# Nested dissection without planarity: a crossbar with wire resistance

## Statement

The nodal conductance matrix of a resistor network is factored as $G=LDL^{\mathsf T}$. The network covers a square of $m\times m$ tiles, with $m=2^p$ and $p\ge2$. Let $F$ be the number of stored entries of the factor, diagonal included, and $W$ the number of multiplications and divisions that produce it. Both refer to the ordering defined below, in which each front (a separator together with the nodes bordering its region) is stored and processed as a dense matrix. Thus $F$ is an upper bound on the number of nonzeros, and the corrections below are corrections to dense-front storage and work.

**Planar mesh.** For a power grid with $n=(m-1)^2$ unknown voltages, nested dissection costs

$$F_{\rm P}=\tfrac{31}{4}m^2p-27m^2+15mp+21m+6,\qquad W_{\rm P}=\tfrac{415}{42}m^3-48m^2p+O(m^2).\tag{1}$$

These are $O(n\log n)$ entries and $O(n^{3/2})$ operations, against $O(n^{3/2})$ and $O(n^2)$ for row-by-row band ordering.

**The assumption.** The mesh is planar: wires that cross are joined in one node. A memristive crossbar of $m$ word lines and $m$ bit lines with wire resistance has two nodes at each crossing, and its graph is not planar.

**The correction.** At equal $m$ the crossbar has the same leading terms as (1), although it has about twice as many unknowns. Its costs are $F_{\rm X}=F_{\rm P}+\Delta F$ and $W_{\rm X}=W_{\rm P}+\Delta W$, with

$$\Delta F=16m^2-15mp-10m-6,\tag{2}$$

$$\Delta W=\tfrac{223}{4}m^2p-\tfrac{502}{3}m^2+\tfrac{157}{2}mp+\tfrac{247}{2}m+8p+\tfrac{139}{3}.\tag{3}$$

The first corrections are therefore $16m^2$ entries and $\tfrac{223}{4}m^2\log_2m$ operations. For 256 by 256 lines, (2) adds 43.6 % to the storage and (3) adds 12.4 % to the work.

## The two networks

All conductances are positive and finite, and every unknown node has a resistive path to a fixed voltage. A memristor enters with its conductance at a frozen internal state. Then $G$ is symmetric and positive definite, and it can be factored in any order without pivoting. The counts depend on the graph and not on the resistance values.

In the **planar mesh** the wires run along the tile edges and are joined at the tile corners. The rim is held at the supply voltage, so the unknowns are the $(m-1)^2$ inner corners. Each is connected to its four nearest neighbours.

In the **crossbar**, tile $(i,j)$ holds the crossing of word line $i$ and bit line $j$, with rows counted downward and columns to the right. It has a word-line node $x_{ij}$, a bit-line node $y_{ij}$ and three resistors:

- a wire segment from $x_{i,j-1}$ to $x_{ij}$;
- a wire segment from $y_{i-1,j}$ to $y_{ij}$;
- the memristor from $x_{ij}$ to $y_{ij}$.

The voltages $x_{i0}$ and $y_{0j}$ are fixed by the drivers. The far ends of the lines are open, so each of the $2m$ nodes $x_{im}$ and $y_{mj}$ meets just two resistors. These nodes are removed beforehand by adding resistances in series, which leaves $n=2m(m-1)$ unknowns.

To see that this graph is not planar, contract each line to a single vertex. Contraction preserves planarity, and here it yields the complete bipartite graph $K_{m,m}$. That graph contains $K_{3,3}$ and is non-planar by Kuratowski's theorem. Removing nodes in series does not change this conclusion.

## Where planarity enters

Nested dissection divides a block of $2s\times2s$ tiles by a vertical *long cut* of length $2s$. Each half is then divided by a horizontal *short cut* of length $s$. The four resulting blocks are treated in the same way, down to $s=1$. Elimination runs in the opposite order: the four sub-blocks first, then the short cuts, then the long cut.

By the fill-path theorem, an entry $L_{kl}$ with $k>l$ vanishes unless a path joins nodes $k$ and $l$ with all its intermediate nodes eliminated before $l$. Suppose that every path leaving a region meets an unknown on one of the region's sides. These unknowns belong to the cuts of larger regions and are eliminated later. The columns of the region's own cut are then confined to that cut and to those sides.

The derivation thus needs two facts from the network: that cuts separate, and how many unknowns a cut carries. This is the step at which planarity is used.

In the planar mesh, no wire passes a grid line without meeting a node on it. A cut of length $\ell$ carries the $\ell-1$ nodes between its end points. A side of length $\ell$ likewise contributes $\ell-1$ nodes, because the corners of a region have no neighbour in its interior.

For the crossbar, separation needs a different argument. Assign $x_{ij}$ to the right edge of tile $(i,j)$ and $y_{ij}$ to its bottom edge. Each inner tile edge now carries one unknown, and each resistor joins two edges of the same tile. A path can pass from one tile to another only through the unknown on a shared edge, so cuts separate here too. A cut or side of length $\ell$ carries $\ell$ unknowns.

Both cases are covered by

$$\text{unknowns on a cut of length }\ell=\ell-\varepsilon,\qquad \varepsilon=\begin{cases}1&\text{planar mesh,}\\0&\text{crossbar.}\end{cases}\tag{4}$$

The second layer does not double the separator, since a vertical cut is crossed by word lines and by no bit line. The difference lies in the wire that runs along the cut. A planar cut removes that wire together with the nodes of the crossing wires. A crossbar cut leaves it in place, and it has to be cut at the finer levels.

## Proof of the counts

### One front

A pivot with $c$ entries below it stores $c+1$ numbers. It takes $c$ divisions, and $c(c+1)/2$ multiplications for the symmetric update, or $c(c+3)/2$ operations in all. In a front with $a$ unknowns on the cut and $b$ on the sides, $c$ runs from $a+b-1$ down to $b$. Summing gives the storage $f$ and the work $g$:

$$f(a,b)=\tfrac12a(a+1)+ab,$$

$$g(a,b)=\tfrac16a\left(a^2+3ab+3b^2+3a+6b-4\right).\tag{5}$$

### One level

At level $s$ there are $q\times q$ blocks, where $q=m/(2s)$. By (4), a short cut carries $u=s-\varepsilon$ unknowns and a long cut $v=2s-\varepsilon$. Sides on the rim carry none. The half-blocks form $2q$ columns and $q$ rows, and each has two vertical sides of length $2s$ and two horizontal sides of length $s$. For $q\ge2$ the fronts are as follows.

| Cut | Position of its region | $a$ | $b$ | Number |
|---|---|---|---|---|
| long | interior | $v$ | $4v$ | $(q-2)^2$ |
| long | on one rim | $v$ | $3v$ | $4(q-2)$ |
| long | corner | $v$ | $2v$ | $4$ |
| short | interior | $u$ | $2v+2u$ | $(2q-2)(q-2)$ |
| short | top or bottom rim | $u$ | $2v+u$ | $2(2q-2)$ |
| short | left or right rim | $u$ | $v+2u$ | $2(q-2)$ |
| short | corner | $u$ | $v+u$ | $4$ |

The top level, $q=1$, has one front with $(a,b)=(v,0)$ and two with $(a,b)=(u,v)$.

Weighting $f$ with the numbers in the table and using $\varepsilon^2=\varepsilon$ gives the storage of a level:

$$F_s=q^2\left[31s^2+(2-40\varepsilon)s+12\varepsilon\right]-q\left[24s^2-30\varepsilon s+10\varepsilon\right].\tag{6}$$

At $q=1$ this equals $f(v,0)+2f(u,v)$, so it covers the top level as well. The same weighting of $g$ gives $W_s=q^2A+qB+C$, where

$$\begin{aligned}A&=\tfrac{371}{3}s^3+(31-223\varepsilon)s^2+\left(100\varepsilon-\tfrac83\right)s-15\varepsilon,\\B&=-174s^3+(305\varepsilon-24)s^2-157\varepsilon s+30\varepsilon,\\C&=40s^3-68\varepsilon s^2+40\varepsilon s-8\varepsilon.\end{aligned}\tag{7}$$

At the top level the work $g(v,0)+2g(u,v)$ exceeds $A+B+C$ by $2(u^3+v^3)$. This amount is added once, with $s=m/2$.

In (6) and (7), $\varepsilon$ is absent from the highest power of $s$ in every polynomial. This is why the leading terms survive the loss of planarity.

### All levels

The levels are $s=1,2,4,\dots,m/2$. Over them $\sum 1=p$, and $\sum s^r=(m^r-1)/(2^r-1)$ for $r\ne0$. Inserting $q=m/(2s)$ and $\varepsilon=0$ gives the crossbar costs

$$F_{\rm X}=\tfrac{31}{4}m^2p-11m^2+11m,$$

$$W_{\rm X}=\tfrac{415}{42}m^3+\tfrac{31}{4}m^2p-\tfrac{177}{4}m^2+\tfrac{127}{3}m-\tfrac{40}{7}.\tag{8}$$

The cubic coefficient is $\tfrac{371}{12}-29+\tfrac{40}{7}+\tfrac94$. Its four parts come from $A$, $B$, $C$ and the addition at the top level.

The corrections are the terms in $\varepsilon$ with their signs reversed. From (6), level $s$ contributes the extra storage

$$\Delta F_s=m^2\left(\frac{10}{s}-\frac{3}{s^2}\right)-m\left(15-\frac5s\right).\tag{9}$$

Its sum is $20(m^2-m)-4(m^2-1)-15mp+10(m-1)$, which is (2).

For the work, the term $223\varepsilon s^2$ in $A$ contributes $\tfrac{223}{4}m^2$ at each of the $p$ levels, and this is the first correction. The full sum, in the order $A$, $B$, $C$ and top level, is

$$\begin{aligned}\Delta W={}&\left[\tfrac{223}{4}m^2p-45m^2+50m-5\right]+\left[-\tfrac{305}{2}m^2+\tfrac{157}{2}mp+\tfrac{245}{2}m+30\right]\\&+\left[\tfrac{68}{3}(m^2-1)-40(m-1)+8p\right]+\left[\tfrac{15}{2}m^2-9m+4\right],\end{aligned}$$

which is (3). Subtracting (2) and (3) from (8) proves (1).

As $m\to\infty$ the relative corrections behave as

$$\frac{\Delta F}{F_{\rm P}}\sim\frac{64}{31\log_2m},\qquad\frac{\Delta W}{W_{\rm P}}\sim\frac{4683}{830}\,\frac{\log_2m}{m}.\tag{10}$$

Both vanish, but the storage correction does so as an inverse logarithm.

As the side $m$ grows, the relative work correction falls quickly while the relative storage correction lingers, as the plot of (2) and (3) divided by (1) shows, with $p=\log_2m$ treated as continuous. Over the range shown, the limiting forms (10) lie below the full result for storage and above it for work. At the marked size, $m$ = 256, the full corrections are 43.6 % in storage and 12.4 % in work.

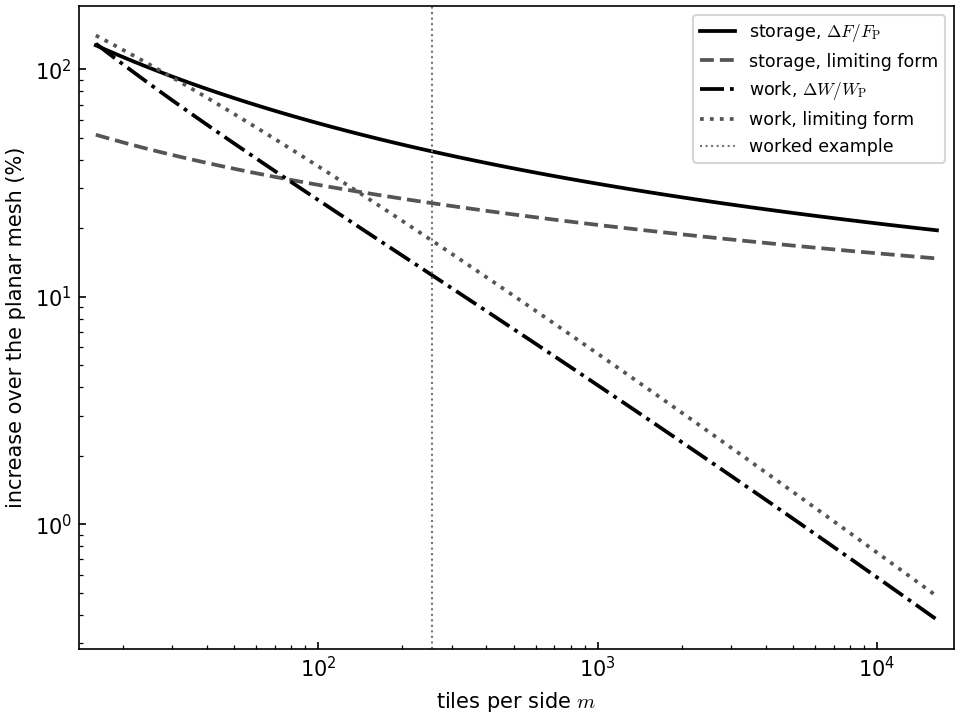

### Band ordering

In a dense band of half-width $\beta$, the first $n-\beta$ columns have $\beta$ entries below the diagonal, and the remaining ones form a dense triangle. Hence

$$F^{\rm band}=(n-\beta)(\beta+1)+f(\beta,0),\qquad W^{\rm band}=\tfrac12(n-\beta)\beta(\beta+3)+g(\beta,0).\tag{11}$$

Numbering the planar mesh row by row gives $\beta=m-1$. Then $F^{\rm band}\sim m^3\sim n^{3/2}$ and $W^{\rm band}\sim m^4/2\sim n^2/2$, as stated.

In the crossbar, number each tile row with its $m-1$ word-line unknowns first and its $m$ bit-line unknowns next. The widest coupling joins $y_{ij}$ to $y_{i+1,j}$, so $\beta=2m-1$. Then $F^{\rm band}\sim4m^3$ and $W^{\rm band}\sim4m^4$. For this band ordering the second layer multiplies the leading terms by 4 and 8, because to leading order it doubles both the number of unknowns and the bandwidth.

## Size of the correction for 256 by 256 lines

Here $p$ is 8. Equations (2), (3), (8) and (11) give the following costs on the same tiling.

| Quantity | Planar mesh | Crossbar | Ratio |
|---|---|---|---|
| Unknowns | 65025 | 130560 | 2.01 |
| Dissection, entries | 2.33 × 10⁶ | 3.35 × 10⁶ | 1.44 |
| Dissection, operations | 1.48 × 10⁸ | 1.67 × 10⁸ | 1.12 |
| Band, entries | 1.66 × 10⁷ | 6.67 × 10⁷ | 4.02 |
| Band, operations | 2.13 × 10⁹ | 1.71 × 10¹⁰ | 8.02 |

**Storage.** The first correction $16m^2$ is 1.05 × 10⁶ entries, against 1.02 × 10⁶ from the whole of (2). The increase over the planar mesh is 43.6 %. The limiting form (10) gives a smaller figure, 25.8 %, because it drops the term $-27m^2$ from the denominator. By (9), the three finest levels, $s=1$, 2 and 4, supply 86.6 % of the extra storage.

**Work.** The first correction $\tfrac{223}{4}m^2p$ is 2.92 × 10⁷ operations, which overstates the whole of (3), 1.85 × 10⁷. Including the term $-\tfrac{502}{3}m^2$ gives 1.83 × 10⁷, within 1.0 % of the whole. The increase over the planar mesh is 12.4 %.

**Choice of reference.** The planar mesh on the same tiling has $m-1$ inner wires in each direction, and the crossbar has $m$. To match the wire counts, evaluate the planar expressions at $m+1$, treating them as smooth functions with $p=\log_2m$. This raises the planar storage by 0.90 % and the planar work by 1.2 %. Each shift is less than an eighth of the corresponding correction.

Matching the number of unknowns instead means evaluating the planar expressions at a side of $\sqrt n+1$, with the crossbar's $n$. That overestimates the crossbar's storage by a factor of 1.54 and its work by a factor of 2.59. The factors tend to 2 and $2^{3/2}$, since the leading costs are set by the number of unknowns on a cut, which for the crossbar is about $\sqrt{n/2}$.

**Gain over the band.** In the crossbar, nested dissection needs 19.9 times fewer entries and 102 times fewer operations than the band ordering. In the planar mesh the factors are 7.13 and 14.4. At this size the advantage of nested dissection over this band ordering is larger for the crossbar than for the planar mesh, in both storage and work.